# The Bloch body of a $d$-level system: a wrong attempt and its repair

**My first attempt below is wrong.** It joins the prefactor of one normalisation to the generators of another. Its equations carry the label W.

## Conventions

For finite $d\ge2$ I take $d^2-1$ Hermitian, traceless generators with

$$\mathrm{Tr}(\lambda_a\lambda_b)=2\delta_{ab}.\tag{1}$$

The Bloch vector has components $r_a=\mathrm{Tr}(\rho\lambda_a)$ and length $r$. The Bloch body is the set of these vectors for all states $\rho$. Repeated indices are summed. With the symmetric constants $d_{abc}=\tfrac14\mathrm{Tr}(\{\lambda_a,\lambda_b\}\lambda_c)$, expansion in the identity and the generators gives

$$(\mathbf r\cdot\boldsymbol\lambda)^2=\frac2d\,r^2\,\mathbb 1+d_{abc}r_br_c\,\lambda_a.\tag{2}$$

The purity $\mathrm{Tr}\rho^2$ is at most 1, with equality for pure states. A state on the boundary of the body has a zero eigenvalue. Its other $d-1$ eigenvalues sum to one, so by the Cauchy–Schwarz inequality boundary states obey

$$\frac1{d-1}\le\mathrm{Tr}\rho^2\le1.\tag{3}$$

A rank-one projector $P$ attains the upper limit, and $(\mathbb 1-P)/(d-1)$ the lower.

I model the NV ground-state triplet in diamond as three levels, ordered $m_s=+1,-1,0$, and use the Gell-Mann matrices, with $\lambda_8=\mathrm{diag}(1,1,-2)/\sqrt3$. My test states have population $p$ in $m_s=0$. They are combinations of $\mathbb 1$ and $\lambda_8$, so by (1) the other seven components vanish:

$$\rho_p=\mathrm{diag}\Big(\frac{1-p}2,\frac{1-p}2,p\Big),\qquad r_8=\frac{1-3p}{\sqrt3}.\tag{4}$$

## The wrong attempt

I start from the qubit form $\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)$ and replace 2 by $d$:

$$\rho_{\rm w}=\frac1d(\mathbb 1+\mathbf r\cdot\boldsymbol\lambda),\qquad r_a=\mathrm{Tr}(\rho\lambda_a).\tag{W1}$$

Taking this for $\rho$, I square it and use (1):

$$\mathrm{Tr}\rho_{\rm w}^2=\frac1d+\frac{2r^2}{d^2}.\tag{W2}$$

The limits in (3) then give inner and outer radii

$$R_{\rm in}^{\rm w}=\sqrt{\frac d{2(d-1)}},\qquad R_{\rm out}^{\rm w}=\sqrt{\frac{d(d-1)}2}.\tag{W3}$$

For $d=3$, setting $\rho_{\rm w}^2=\rho_{\rm w}$ and using (2) gives the wrong pure-state conditions

$$r^2=3,\qquad d_{abc}r_br_c=r_a.\tag{W4}$$

## The symptom

The state $m_s=0$ is pure. Equation (4) with $p=1$ gives it $r^2=4/3$, against the 3 demanded by (W4). Equation (W2) assigns this projector a purity of 0.630 instead of 1.

The inner sphere fails too. The vector with the single component $r_8=\sqrt3/2$ lies on the sphere of radius $R_{\rm in}^{\rm w}$ and should therefore describe a state. By (4) its population is $p=-1/6$.

## The faulty line

The fault is in (W1), which does not return the expectation values I put into it:

$$\mathrm{Tr}(\rho_{\rm w}\lambda_a)=\frac2d\,r_a.$$

For generators with $\mathrm{Tr}(g_ag_b)=N\delta_{ab}$, tracing $\rho=\mathbb 1/d+c_ag_a$ against $g_b$ gives $c_b=\mathrm{Tr}(\rho g_b)/N$. The prefactor $1/d$ thus belongs to $N=d$, whereas I squared with $N=2$. The two conventions coincide at $d=2$, so a qubit check cannot expose the slip.

## The mended derivation

With $N=2$ throughout,

$$\rho=\frac{\mathbb 1}d+\frac12\,\mathbf r\cdot\boldsymbol\lambda,\qquad \mathrm{Tr}\rho^2=\frac1d+\frac{r^2}2.\tag{5}$$

Inserting this in (3), I find that the boundary of the body lies between spheres of radii

$$\boxed{R_{\rm in}=\sqrt{\frac2{d(d-1)}},\qquad R_{\rm out}=\sqrt{\frac{2(d-1)}d}}\tag{6}$$

and touches both. No state lies outside the outer sphere. The open inner ball contains the state $\mathbb 1/d$ and no boundary point, so every vector in it is a state; since the body is closed, so is every vector on the inner sphere.

For $d=3$, equations (2) and (5) give

$$\rho^2-\rho=\Big(\frac{r^2}6-\frac29\Big)\mathbb 1+\frac14\Big(d_{abc}r_br_c-\frac23r_a\Big)\lambda_a.$$

A Hermitian matrix of unit trace is a pure state if and only if this difference vanishes. The identity and the generators are linearly independent, so the conditions are

$$\boxed{r^2=\frac43,\qquad d_{abc}r_br_c=\frac23\,r_a.}\tag{7}$$

The state $m_s=0$ has $r_8=-2/\sqrt3$ and meets both, because $d_{a88}=-\delta_{a8}/\sqrt3$. Its antipode meets the first but fails the second, and corresponds to $\mathrm{diag}(2/3,2/3,-1/3)$, which is no state. The qutrit body therefore does not fill the outer ball.

## Size of the error for the triplet

Comparing (W3) with (6), both radii were too large by the factor $d/2$, here $3/2$. Comparing (W1) with (5), my reconstruction was

$$\rho_{\rm w}=\frac23\,\rho+\frac13\cdot\frac{\mathbb 1}3.$$

This is a mixture of two states, so it passes the tests of trace and positivity. It turns $p$ into $2p/3+1/9$ and shrinks the excess purity $\mathrm{Tr}\rho^2-1/3$ by the factor $4/9$.

The purity of the test states (4) is plotted against $p$ for $d=3$, from the mended form (5) and from the wrong form (W2). The mended curve reaches the two limits in (3) at the boundary states, $1/2$ at $p=0$ and 1 at $p=1$. The wrong curve agrees with it only at the maximally mixed state $p=1/3$, lies below it everywhere else, and rises to just 0.630 for the pure state $m_s=0$.

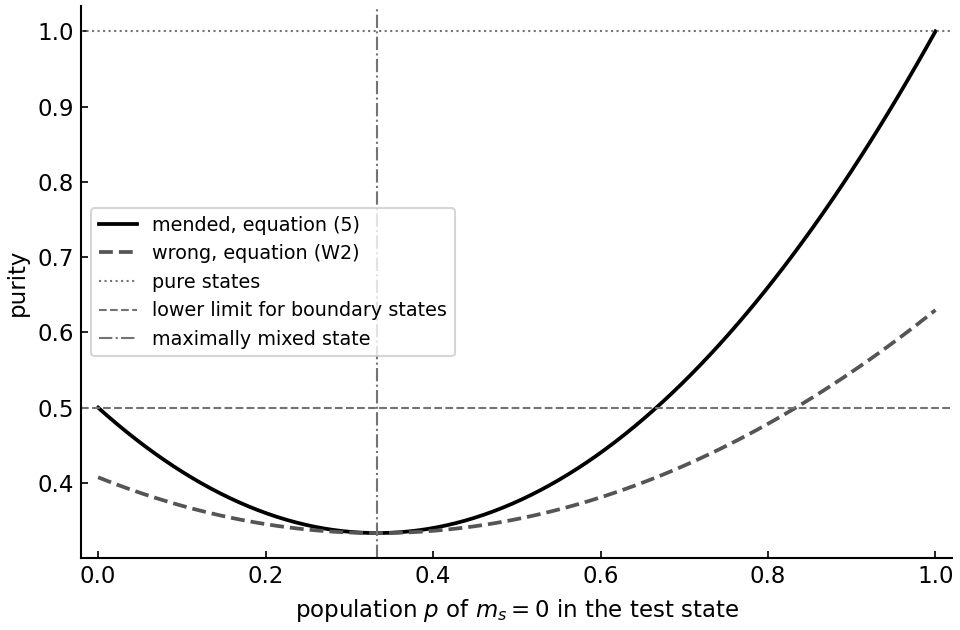

For a partly polarised model triplet I assume a population $p$ of 0.9, so that $r_8$ is −0.981.

| Quantity | Wrong | Mended |
|---|---|---|
| Inner radius | 0.866 | 0.577 |
| Outer radius | 1.73 | 1.15 |
| Reconstructed population of $m_s=0$ | 0.711 | 0.900 |
| Purity | 0.547 | 0.815 |

In this model the slip makes the population too low by 21.0% and the purity too low by 32.8%.